\section*{Phonon Poiseuille flow in a slab}

\subsection*{1. Premises}

A slab occupies $|y|\le d/2$ and is long in the $x$ direction. Far from its ends a constant temperature gradient $G=dT/dx$ drives a steady heat flux $q(y)$ along $x$. The effective conductivity is defined through the mean flux:
\begin{equation}\label{eq:def}
k_{\mathrm{eff}}=-\frac{\bar q}{G},\qquad
\bar q=\frac1d\int_{-d/2}^{d/2}q(y)\,dy .
\end{equation}
Primes denote $d/dy$. The premises are as follows.

\begin{itemize}
\item[P1.] The solid is a stack of independent layers of spacing $s$, parallel to the $xy$ plane. Each layer carries $g$ phonon branches with the isotropic dispersion $\omega=v\kappa$. The wave vector is $\kappa\mathbf n$, with $\mathbf n=(\cos\theta,\sin\theta)$. No phonon moves along $z$, so a ribbon of width $d$ cut from the stack is a slab whose walls are the ribbon's edges.

\item[P2.] At the reference temperature $T_0$ the thermal wave number $\kappa_T=k_BT_0/(\hbar v)$ lies far inside the Brillouin zone, so integrals over $\kappa$ extend to infinity. The wavelength $2\pi/\kappa_T$ is short compared with the free paths and with $d$, and the occupation $f$ obeys the Boltzmann equation.

\item[P3.] Collisions have Callaway's relaxation form with two constant times. Normal processes, with time $\tau_N$, conserve energy and crystal momentum. Resistive processes, with time $\tau_R$, conserve energy and destroy crystal momentum. Write
\begin{equation}\label{eq:times}
\frac1\tau=\frac1{\tau_N}+\frac1{\tau_R},\qquad
\Lambda=v\tau,\qquad \Lambda_R=v\tau_R .
\end{equation}

\item[P4.] Departures from equilibrium at $T_0$ are small and are kept to first order.

\item[P5.] Normal processes are the most frequent scattering events: $\tau_N\ll\tau_R$ and $\Lambda\ll d$.

\item[P6.] The walls pass no heat and scatter diffusely: they return the incident energy with an isotropic distribution.
\end{itemize}

\subsection*{2. Kinetic equation}

By P2 and P3 the steady Boltzmann equation is
\begin{equation}\label{eq:bte}
v\,\mathbf n\cdot\nabla f=-\frac{f-f_w}{\tau_N}-\frac{f-f_T}{\tau_R}.
\end{equation}
Resistive processes relax $f$ to the Bose distribution $f_T$ at the local temperature $T=T_0+\delta T$. Normal processes keep the momentum, so they relax $f$ to a Bose distribution drifting with some velocity $\mathbf w$:
\begin{equation}
f_w=\left[\exp\frac{\hbar\omega-\hbar\kappa\,\mathbf n\cdot\mathbf w}{k_BT}-1\right]^{-1},
\qquad f_T=f_w\big|_{\mathbf w=0}.
\end{equation}
Let $f_0$ be the equilibrium distribution at $T_0$. Since $\kappa=\omega/v$, the exponent is $\hbar\omega(1-\mathbf n\cdot\mathbf w/v)/(k_BT)$. To first order the drift therefore acts as a temperature shift $T_0\,\mathbf n\cdot\mathbf w/v$:
\begin{equation}\label{eq:lin}
f_T-f_0=\frac{\partial f_0}{\partial T}\,\delta T,\qquad
f_w-f_0=\frac{\partial f_0}{\partial T}\left(\delta T+T_0\frac{\mathbf n\cdot\mathbf w}{v}\right).
\end{equation}

Neither $v$ nor the relaxation times depend on $\kappa$, so $\kappa$ can be integrated out. Define the excess energy density in direction $\theta$,
\begin{equation}\label{eq:e}
e(\mathbf r,\theta)=\frac{g}{2\pi s}\int_0^\infty\hbar\omega\,(f-f_0)\,\kappa\,d\kappa ,
\end{equation}
and let $\langle\cdots\rangle$ be the average over $\theta$. The excess energy per volume is $\langle e\rangle$. A phonon has velocity $v\mathbf n$ and momentum $\hbar\omega\,\mathbf n/v$, so the heat flux and the momentum density are
\begin{equation}\label{eq:qP}
\mathbf q=v\langle\mathbf n\,e\rangle,\qquad
\mathbf P=\frac{\langle\mathbf n\,e\rangle}{v}=\frac{\mathbf q}{v^2}.
\end{equation}
A collision that conserves momentum thus conserves the heat flux.

The operation in \eqref{eq:e}, applied to $\partial f_0/\partial T$, gives the heat capacity per volume. With $\eta=\hbar\omega/(k_BT_0)$,
\begin{equation}\label{eq:C}
C=\frac{g\,k_B\kappa_T^2}{2\pi s}\int_0^\infty\frac{\eta^3e^\eta\,d\eta}{(e^\eta-1)^2}
=\frac{3\zeta(3)\,g\,k_B\kappa_T^2}{\pi s},
\end{equation}
because integration by parts turns the integral into $3\int_0^\infty\eta^2d\eta/(e^\eta-1)=6\zeta(3)$. The two distributions in \eqref{eq:lin} become
\begin{equation}
e_T=C\,\delta T,\qquad e_w=C\,\delta T+CT_0\,\frac{\mathbf n\cdot\mathbf w}{v}.
\end{equation}

The conservation laws fix $\delta T$ and $\mathbf w$. Energy conservation requires $\langle e\rangle=\langle e_T\rangle=\langle e_w\rangle$. Momentum conservation in normal processes requires $\langle\mathbf n\,e\rangle=\langle\mathbf n\,e_w\rangle$. With $\langle n_i\rangle=0$ and $\langle n_in_j\rangle=\delta_{ij}/2$,
\begin{equation}\label{eq:drift}
\langle e\rangle=C\,\delta T,\qquad \mathbf q=\tfrac12CT_0\,\mathbf w .
\end{equation}
Hence $e_w=C\,\delta T+2\,\mathbf n\cdot\mathbf q/v$, and \eqref{eq:bte} becomes
\begin{equation}\label{eq:kin}
v\,\mathbf n\cdot\nabla e=-\frac{e-C\,\delta T}{\tau}+\frac{2\,\mathbf n\cdot\mathbf q}{v\,\tau_N}.
\end{equation}

\subsection*{3. Angular moments in the slab}

Seek a fully developed flow, with $\delta T=Gx$, with $\mathbf q$ along $x$, and with $e=C\,\delta T+\phi(y,\theta)$. Equation \eqref{eq:kin} reads
\begin{equation}\label{eq:slab}
vCG\cos\theta+v\sin\theta\,\phi'=-\frac{\phi}{\tau}+\frac{2q\cos\theta}{v\,\tau_N}.
\end{equation}
The reflection $\theta\to\pi-\theta$ reverses $\cos\theta$ and preserves $\sin\theta$, so \eqref{eq:slab} admits a solution that is odd under it. Such a solution has $\langle\phi\rangle=0$ and $\langle\phi\sin\theta\rangle=0$. It therefore satisfies the first relation in \eqref{eq:drift} and carries no heat along $y$, as the ansatz and P6 require. Its Fourier series is
\begin{equation}\label{eq:series}
\phi=a_1\cos\theta+a_2\sin2\theta+a_3\cos3\theta+a_4\sin4\theta+\cdots,
\qquad q=\tfrac12v\,a_1 ,
\end{equation}
where the amplitudes depend on $y$ and the last relation follows from \eqref{eq:qP}.

Multiplication by $\sin\theta$ couples neighbouring harmonics:
\begin{align}
2\sin\theta\cos\theta&=\sin2\theta, &
2\sin\theta\sin2\theta&=\cos\theta-\cos3\theta,\nonumber\\
2\sin\theta\cos3\theta&=\sin4\theta-\sin2\theta, &
2\sin\theta\sin4\theta&=\cos3\theta-\cos5\theta .
\end{align}
Insert \eqref{eq:series} in \eqref{eq:slab} and compare the coefficients of $\cos\theta$, $\sin2\theta$ and $\cos3\theta$:
\begin{align}
vCG+\frac v2\,a_2'&=-\frac{a_1}{\tau}+\frac{a_1}{\tau_N}=-\frac{a_1}{\tau_R},\label{eq:m1}\\
\frac v2\,(a_1'-a_3')&=-\frac{a_2}{\tau},\label{eq:m2}\\
\frac v2\,(a_4'-a_2')&=-\frac{a_3}{\tau}.\label{eq:m3}
\end{align}
Normal processes cancel from \eqref{eq:m1}. The heat flux relaxes at the slow rate $1/\tau_R$, and the higher harmonics relax at the fast rate $1/\tau$.

\subsection*{4. The Guyer--Krumhansl equation}

Let the amplitudes vary over a length $L\gg\Lambda$. By \eqref{eq:m2}, $a_2$ is of order $(\Lambda/L)\,a_1$. By \eqref{eq:m3}, $a_3$ is of order $(\Lambda/L)^2a_1$. To leading order in $\Lambda/L$ the series can be closed by dropping $a_3$ and the harmonics above it. Then \eqref{eq:m2} gives
\begin{equation}\label{eq:a2}
a_2=-\frac\Lambda2\,a_1'=-\tau\,q' .
\end{equation}
Substitute this in \eqref{eq:m1}, multiply by $v\tau_R/2$ and use $a_1=2q/v$. The result is the steady Guyer--Krumhansl equation for the slab,
\begin{equation}\label{eq:GK}
q-\ell^2q''=-k\,\frac{dT}{dx},
\end{equation}
with the coefficients
\begin{equation}\label{eq:coef}
k=\tfrac12Cv^2\tau_R,\qquad
\ell^2=\tfrac14v^2\tau\,\tau_R=\tfrac14\Lambda\Lambda_R .
\end{equation}
For a uniform flux \eqref{eq:GK} is Fourier's law, so $k$ is the bulk conductivity. Solutions of \eqref{eq:GK} in the slab vary over the smaller of $\ell$ and $d$. Both $\Lambda/\ell=2\sqrt{\tau/\tau_R}$ and $\Lambda/d$ are small by P5, consistent with the closure.

\paragraph{Momentum balance.} The flux of $x$ momentum along $x$ is the excess pressure $p=\langle e\cos^2\theta\rangle=C\,\delta T/2$. Its flux along $y$ is the shear stress $\Pi=\langle e\cos\theta\sin\theta\rangle=a_2/4$. Equation \eqref{eq:m1} divided by $2v$, together with \eqref{eq:a2} and $P=q/v^2$, gives
\begin{equation}\label{eq:mom}
-\frac{dp}{dx}=\Pi'+\frac{P}{\tau_R},\qquad
\Pi=-\nu P',\qquad \nu=\tfrac14v\Lambda .
\end{equation}
The pressure gradient is balanced by viscous stress and by resistive drag. The kinematic viscosity is $\nu$, and $\ell=\sqrt{\nu\tau_R}$ is the distance over which momentum diffuses before it is destroyed.

\paragraph{Check of the closure.} The decay length can also be found with all harmonics kept. Set $G=0$ in \eqref{eq:slab} and try $\phi\propto e^{y/\lambda}$. With $\sigma=\Lambda/\lambda<1$ and $\beta=\tau/\tau_N$,
\begin{equation}
\phi=\frac{\beta\,a_1\cos\theta}{1+\sigma\sin\theta}.
\end{equation}
Write $\cos^2\theta=1-\sigma^{-2}+\sigma^{-2}(1-\sigma\sin\theta)(1+\sigma\sin\theta)$ and use $\langle(1+\sigma\sin\theta)^{-1}\rangle=(1-\sigma^2)^{-1/2}$. The condition $a_1=2\langle\phi\cos\theta\rangle$ becomes
\begin{equation}
1=2\beta\left\langle\frac{\cos^2\theta}{1+\sigma\sin\theta}\right\rangle
=\frac{2\beta}{1+\sqrt{1-\sigma^2}} .
\end{equation}
For $\tau_N<\tau_R$, that is $\beta>1/2$, the root is $\sigma^2=4\beta(1-\beta)$. Since $1-\beta=\tau/\tau_R$,
\begin{equation}\label{eq:lambda}
\lambda^2=\tfrac14v^2\tau_N\tau_R=\ell^2\left(1+\frac{\tau_N}{\tau_R}\right).
\end{equation}
The closure reproduces the squared decay length up to the relative correction $\tau_N/\tau_R$.

\subsection*{5. Condition at the walls}

At $y=d/2$ the phonons leaving the wall have $\pi<\theta<2\pi$. By P6 they are isotropic and carry no net $x$ momentum. Impose this moment condition on the two-term distribution:
\begin{equation}
0=\int_\pi^{2\pi}\sin\theta\cos\theta\,(a_1\cos\theta+a_2\sin2\theta)\,d\theta
=-\frac23\,a_1+\frac\pi4\,a_2 .
\end{equation}
Thus $a_1=3\pi a_2/8$. With \eqref{eq:a2}, and with the mirror argument at the other wall,
\begin{equation}\label{eq:slip}
q=\mp b\,q'\quad\text{at }y=\pm\frac d2,\qquad b=\frac{3\pi}{16}\,\Lambda .
\end{equation}
The slip length $b$ is of order $\Lambda$, which by P5 is short compared with both $d$ and $\ell$. To leading order \eqref{eq:slip} is the no-slip condition
\begin{equation}\label{eq:noslip}
q(\pm d/2)=0 .
\end{equation}
Section 8 bounds the change in conductivity caused by this step.

\subsection*{6. Flux profile and effective conductivity}

Equation \eqref{eq:GK} is linear with a constant right side. Its general solution is
\begin{equation}\label{eq:gen}
q=-kG+A\cosh\frac y\ell+B\sinh\frac y\ell .
\end{equation}
Put $\xi=d/(2\ell)$. The difference of the two conditions \eqref{eq:noslip} gives $B=0$, and their sum gives $A=kG/\cosh\xi$. Hence
\begin{equation}\label{eq:profile}
q(y)=-kG\left[1-\frac{\cosh(y/\ell)}{\cosh\xi}\right].
\end{equation}
The mean of $\cosh(y/\ell)$ across the slab is $(2\ell/d)\sinh\xi$. The definition \eqref{eq:def} then yields
\begin{equation}\label{eq:keff}
\boxed{\;k_{\mathrm{eff}}=k\left[1-\frac{2\ell}{d}\tanh\frac{d}{2\ell}\right]\;}
\end{equation}
under the premises P1--P6. Write this as $k_{\mathrm{eff}}=kF$, with $F=1-t/\xi$ and $t=\tanh\xi$. Since $0<t<\xi$, the effective conductivity lies between zero and $k$.

The factor $F$ also tells where the momentum goes. Integrate \eqref{eq:mom} across the slab:
\begin{equation}
-\tfrac12CG\,d=\Pi(d/2)-\Pi(-d/2)+\frac{\bar q\,d}{v^2\tau_R}.
\end{equation}
The left side is the momentum supplied by the gradient. With $\bar q=-kFG$ and \eqref{eq:coef}, the last term is $F$ times the left side. Resistive processes destroy the fraction $F$ of the supplied momentum, and the walls absorb the remainder $t/\xi$.

\subsection*{7. Limits and width dependence}

\paragraph{Wide slab, $d\gg\ell$.} Here $t\to1$ and
\begin{equation}
k_{\mathrm{eff}}\simeq k\left(1-\frac{2\ell}{d}\right).
\end{equation}
The flux has its Fourier value $-kG$ in the interior and falls to zero across a layer of thickness $\ell$ at each wall. Each wall removes the conductance of a strip of width $\ell$.

\paragraph{Narrow slab, $d\ll\ell$.} Expansion of both hyperbolic cosines in \eqref{eq:profile} to second order gives the parabola of Poiseuille flow,
\begin{equation}
q(y)\simeq-\frac{kG}{2\ell^2}\left(\frac{d^2}{4}-y^2\right),
\end{equation}
whose peak is $3/2$ times its mean. The series $\tanh\xi=\xi-\xi^3/3+2\xi^5/15-\cdots$ gives $F=\xi^2/3-2\xi^4/15+\cdots$, so
\begin{equation}\label{eq:pois}
k_{\mathrm{eff}}=k_P\left(1-\frac{d^2}{10\,\ell^2}+\cdots\right),\qquad
k_P=\frac{k\,d^2}{12\,\ell^2}=\frac{Cv\,d^2}{6\Lambda}.
\end{equation}
The resistive path $\Lambda_R$ has cancelled from $k_P$. At fixed gradient the heat current per unit thickness, $\bar q\,d$, grows as $d^3$. More frequent normal collisions raise $k_P$, because they lower the viscosity that carries momentum to the walls. Together with P5, this regime requires
\begin{equation}\label{eq:window}
\Lambda\ll d\ll\tfrac12\sqrt{\Lambda\Lambda_R}.
\end{equation}

\paragraph{Intermediate widths.} Differentiation gives $\xi\,dF/d\xi=t/\xi-(1-t^2)=t^2-F$. The local width exponent is therefore
\begin{equation}\label{eq:m}
m=\frac{d\ln k_{\mathrm{eff}}}{d\ln d}=\frac{t^2}{F}-1 .
\end{equation}
It is positive, because $t/\xi>1-t^2$ is equivalent to $\sinh2\xi>2\xi$. For an upper bound use $\xi=\mathrm{artanh}\,t$ and $2j+1\le3^j$, which is strict for $j\ge2$:
\begin{equation}\label{eq:ineq}
\frac\xi t=\sum_{j=0}^\infty\frac{t^{2j}}{2j+1}
>\sum_{j=0}^\infty\left(\frac{t^2}{3}\right)^j=\frac1{1-t^2/3}
\quad\Longrightarrow\quad F>\frac{t^2}{3}.
\end{equation}
Hence $0<m<2$. The exponent tends to 2 in the narrow limit and to 0 in the wide limit.

\subsection*{8. Size of the slip correction}

Apply \eqref{eq:slip} in place of \eqref{eq:noslip} to the solution \eqref{eq:gen}. Again $B=0$, and now $A=kG/[\cosh\xi+(b/\ell)\sinh\xi]$. Averaging across the slab gives the conductivity with slip,
\begin{equation}\label{eq:kb}
k_b=k\left[1-\frac{t/\xi}{1+bt/\ell}\right].
\end{equation}
Subtract \eqref{eq:keff}, use $\xi\ell=d/2$, and bound $t^2/F$ by \eqref{eq:ineq}:
\begin{equation}\label{eq:bound}
0<\frac{k_b-k_{\mathrm{eff}}}{k_{\mathrm{eff}}}
=\frac{2b}{d}\,\frac{t^2}{F\,(1+bt/\ell)}
<\frac{6b}{d}=\frac{9\pi}{8}\,\frac\Lambda d .
\end{equation}
Within the two-term closure, slip raises the conductivity by a fraction that vanishes with $\Lambda/d$, whatever the ratio $d/\ell$.

\subsection*{9. Illustration: a model graphite ribbon}

Take a ribbon of width $d=5\,\mu\mathrm m$ at $T_0=80\,\mathrm K$, with its honeycomb layers in the $xy$ plane. The model keeps the two in-plane acoustic branches ($g=2$) and omits out-of-plane vibrations and coupling between layers. The relaxation times are assumed parameters: $\tau_N=10\,\mathrm{ps}$ and $\tau_R=10\,\mathrm{ns}$. The transport results below are those of this model, not properties of graphite.

The compiled lattice constants of graphite are $a=2.461$~\AA{} (Wikipedia) and $c=6.7076$~\AA{} (AB stacking; Lebedeva 2016), both for room temperature. The compiled elastic constants are $C_{11}=1109$~GPa and $C_{12}=139$~GPa (Savini 2010). All four are assumed to hold unchanged at $T_0$. The mass of a carbon atom is $M=12.011$~amu.

\paragraph{Phonon gas.} The layer spacing is $s=c/2$, and each layer has two atoms per cell of area $\sqrt3\,a^2/2$. The density is
\begin{equation}
\rho=\frac{4M}{\sqrt3\,a^2s}=2.27\ \mathrm{g/cm^3}.
\end{equation}
The longitudinal and transverse sound speeds in the plane are
\begin{equation}
v_L=\sqrt{\frac{C_{11}}{\rho}}=22.1\ \mathrm{km/s},\qquad
v_T=\sqrt{\frac{C_{11}-C_{12}}{2\rho}}=14.6\ \mathrm{km/s}.
\end{equation}
P1 calls for a single speed. By \eqref{eq:C} each branch contributes to $C$ in proportion to its inverse squared speed, so the choice $2/v^2=1/v_L^2+1/v_T^2$ preserves the heat capacity. It gives $v=17.3$~km/s and $C=34.8\ \mathrm{kJ/(m^3\,K)}$. The free paths \eqref{eq:times} are $\Lambda=172$~nm and $\Lambda_R=173\,\mu\mathrm m$.

\paragraph{Premises.} The thermal wave number is $0.048$ times $\pi/a$, and the thermal wavelength, $10.3$~nm, is below a tenth of $\Lambda$, in line with P2. The ratios in P5 are $\tau_N/\tau_R=0.001$ and $\Lambda/d=0.034$.

\paragraph{Conductivity.} Equation \eqref{eq:coef} gives $k=51.8\ \mathrm{kW/(m\,K)}$ and $\ell=2.73\,\mu\mathrm m$, so $\xi=0.917$. From \eqref{eq:keff},
\begin{equation}
F=0.210,\qquad k_{\mathrm{eff}}=10.9\ \mathrm{kW/(m\,K)} .
\end{equation}
The walls absorb $79$ percent of the supplied momentum. Slip, by \eqref{eq:kb}, would raise the conductivity by $9.9$ percent, below the bound of $12$ percent from \eqref{eq:bound}.

\paragraph{Flow.} A gradient $G=-10$~K/mm drives a mean flux $\bar q=109\ \mathrm{MW/m^2}$. By \eqref{eq:drift} the drift speed on the centre line is $116$~m/s, less than a hundredth of $v$, as P4 requires. The centre flux is $1.48$ times the mean, within two percent of the parabolic value $3/2$.

The width exceeds $\ell$, so the ribbon lies outside the window \eqref{eq:window}. The limiting form \eqref{eq:pois} gives $k_P=14.5\ \mathrm{kW/(m\,K)}$, which is $34$ percent above the full result \eqref{eq:keff}. The width exponent \eqref{eq:m} is $m=1.50$: the conductivity of the model ribbon grows faster than its width, but more slowly than the square of its width.

Compared with its Poiseuille limit $k_P\propto d^2$, the full result $k_{\mathrm{eff}}$ is nearly the same for widths below $\ell=2.73\,\mu\mathrm m$, but at larger widths it falls away and bends toward the bulk value $k=51.8\ \mathrm{kW/(m\,K)}$. The figure shows both against $d$ at fixed $T_0=80$ K, $\tau_N=10$ ps and $\tau_R=10$ ns. The conductivity with slip, $k_b$, lies above $k_{\mathrm{eff}}$ by a fraction that is negligible in wide ribbons and grows as $d$ decreases toward $\Lambda=172$ nm.

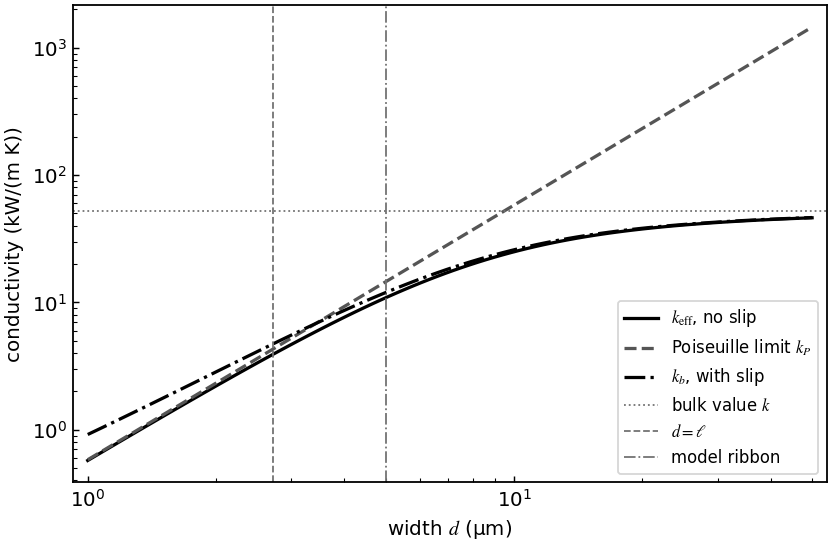

